Dear colleague,

Your thin Ge marker lies in Si at a depth of 60 nm, and 1000 eV Ar⁺ ions erode the surface towards it. How does the ballistic broadening of the marker respond to each of these changes, made one at a time?

1. The ion current density is doubled.
2. The damage profile is stretched to twice its depth, with the damage energy per ion unchanged.
3. The sputter yield rises from an assumed value of 1 to 1.5 atoms per ion, with the damage energy per ion unchanged.
4. The ion energy is lowered to 500 eV.
5. The marker starts at a depth of 3 nm.

## The result we need

Let $z$ be the depth below the instantaneous surface and $F(z)$ the damage energy deposited per ion and per unit depth. Its integral over the solid is $E_{\rm dam}$. One ion then produces $2F/(5E_d)$ displacements per unit depth, where $E_d$ is the displacement energy.

The model has these premises:

- Relocations are independent and isotropic, with mean square length $R_2$.
- Ge atoms are displaced as often as Si atoms at the same depth.
- The whole marker is assigned the displacement rate at its mean depth.
- The atomic density $N$, the yield $Y$ and the profile $F(z)$ stay constant during erosion.
- Relocations are counted as if the solid continued beyond the surface, and early loss of marker atoms is left out.

The broadening is the depth variance gained by the time the surface reaches the marker's mean depth.

A fluence $d\Phi$ causes $(2F/5E_d)\,dz\,d\Phi$ displacements per unit area in a layer that holds $N\,dz$ atoms per unit area. Each atom is therefore displaced $2F\,d\Phi/(5E_dN)$ times on average. For isotropic directions the mean of $\cos^2\theta$ is $1/3$, so each relocation adds $R_2/3$ to the depth variance and leaves the mean depth unchanged:

$$d\sigma^2=\frac{R_2}{3}\,\frac{2F(z)}{5E_dN}\,d\Phi .$$

The same fluence removes a thickness $Y\,d\Phi/N$, so $d\Phi=-(N/Y)\,dz$. The density cancels. For a marker that starts at depth $z_0$,

$$\sigma^2(z_0)=\frac{2R_2}{15\,YE_d}\int_0^{z_0}F(z)\,dz .$$

If $z_0$ lies beyond the damage profile, the integral is $E_{\rm dam}$, and

$$\boxed{\sigma^2=\frac{2}{15}\,\frac{R_2E_{\rm dam}}{YE_d}}$$

The shape of $F$ has dropped out. The result can also be read as $\sigma^2=nR_2/3$, where $n=2E_{\rm dam}/(5YE_d)$ is the mean number of relocations per marker atom on the way to the surface.

## Predictions by reasoning

**1. Doubled current.** Atoms are displaced twice as often per second, but the surface arrives in half the time. With $Y$, $R_2$ and $E_d$ held fixed, each atom is relocated as many times as before. The broadening does not change.

**2. Stretched profile.** The marker enters the damaged zone earlier and spends twice the fluence in it. Since $E_{\rm dam}$ is fixed, the displacement rate at corresponding depths is halved. The two effects cancel, and the broadening does not change.

**3. Higher yield.** Each ion does the same damage but removes more material, so fewer ions are needed to reach the marker. The yield grows by a factor $3/2$. The variance must fall to $2/3$ of its value, and $\sigma$ to $\sqrt{2/3}$.

**4. Lower ion energy.** Two effects compete. Each ion displaces fewer atoms, which sharpens the marker. Each ion also sputters less, so more ions are needed, which broadens it. Let $E_{\rm dam}$ be proportional to the ion energy $E$ and let $Y\propto E^p$, with $R_2$ and $E_d$ fixed. Then

$$\sigma^2\propto E^{1-p}.$$

For $p<1$ the marker becomes sharper. With an assumed exponent $p$ = 0.5, halving the energy divides the variance by $\sqrt2$, not by 2. The accompanying change in the depth of the damage has no effect, by the argument of case 2.

**5. Shallow start.** The marker misses the damage deposited below its starting depth. Its variance is reduced to the fraction of $E_{\rm dam}$ deposited between the surface and $z_0$. The broadening decreases, and here the shape of $F$ does matter.

## Calculation

The following are assumed model parameters for the starting case:

- damage energy as a fraction of ion energy: 0.75;
- displacement energy: 15 eV;
- sputter yield: 1 atom per ion;
- root-mean-square relocation length: 0.3 nm.

The damage energy is then 750 eV per ion. A marker atom is relocated 20 times on average, which gives

$$\sigma^2=\frac{nR_2}{3}$$

with the value 0.600 nm², or $\sigma$ = 0.775 nm.

Case 5 needs an explicit profile, and I also use it to check case 2 numerically. I assume

$$F(z)=E_{\rm dam}\,\frac{z}{L^2}\,e^{-z/L},$$

with an assumed length $L$ = 1.5 nm. Its integral from the surface to $z_0$ is

$$\int_0^{z_0}F\,dz=E_{\rm dam}\left[1-\left(1+\frac{z_0}{L}\right)e^{-z_0/L}\right].$$

For case 2, I double $L$ and integrate numerically from the surface to the original marker depth. For case 5, the bracket equals 0.594, so this fraction of the full variance remains. The ratios in the last column refer to the starting case.

| Case | Relocations per atom | $\sigma^2$ (nm²) | $\sigma$ (nm) | Ratio of $\sigma$ |
|---|---:|---:|---:|---:|
| Starting case | 20 | 0.600 | 0.775 | 1 |
| 1. Doubled current | 20 | 0.600 | 0.775 | 1 |
| 2. Stretched profile | 20.0 | 0.600 | 0.775 | 1.00 |
| 3. Higher yield | 13.3 | 0.400 | 0.632 | 0.816 |
| 4. Lower ion energy | 14.1 | 0.424 | 0.651 | 0.841 |
| 5. Shallow start | 11.9 | 0.356 | 0.597 | 0.771 |

In case 4 the damage energy falls to 375 eV, while the yield falls to 0.707 atoms per ion. The fluence needed per unit eroded depth therefore grows by a factor 1.41. This takes back part of the gain from gentler ions.

The first four answers follow from one ratio: damage energy spent per sputtered atom, $E_{\rm dam}/Y$. Current and profile depth leave it unchanged. A higher yield lowers it, and so does a lower ion energy when $p<1$. A shallow marker receives less than the full value because part of the damage lies behind it.

Integrating the assumed profile from the surface to $z_0$ gives the variance plotted here against starting depth, for $L$ = 1.5 nm and for twice that length, with the ion energy, yield and other parameters of the starting case held fixed. Both curves level off at the same full variance, so stretching the profile does not matter for a deep marker. For a marker that starts at 3 nm it does matter: the stretched profile leaves more of the damage behind the marker and broadens it less.

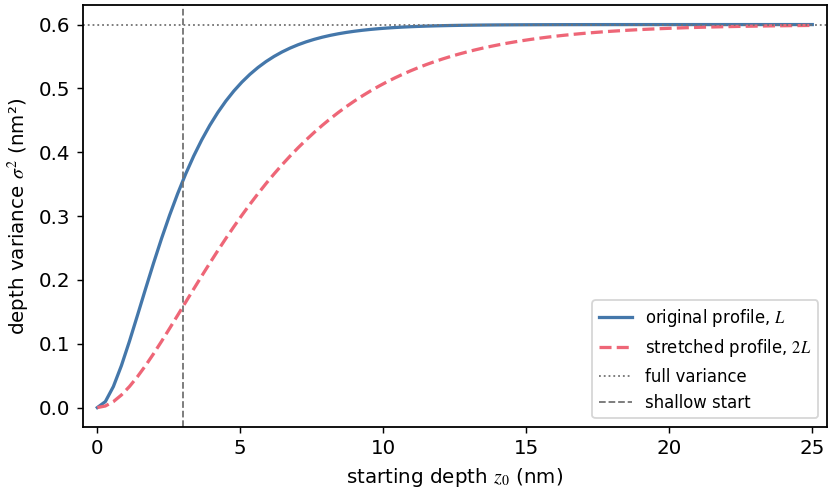

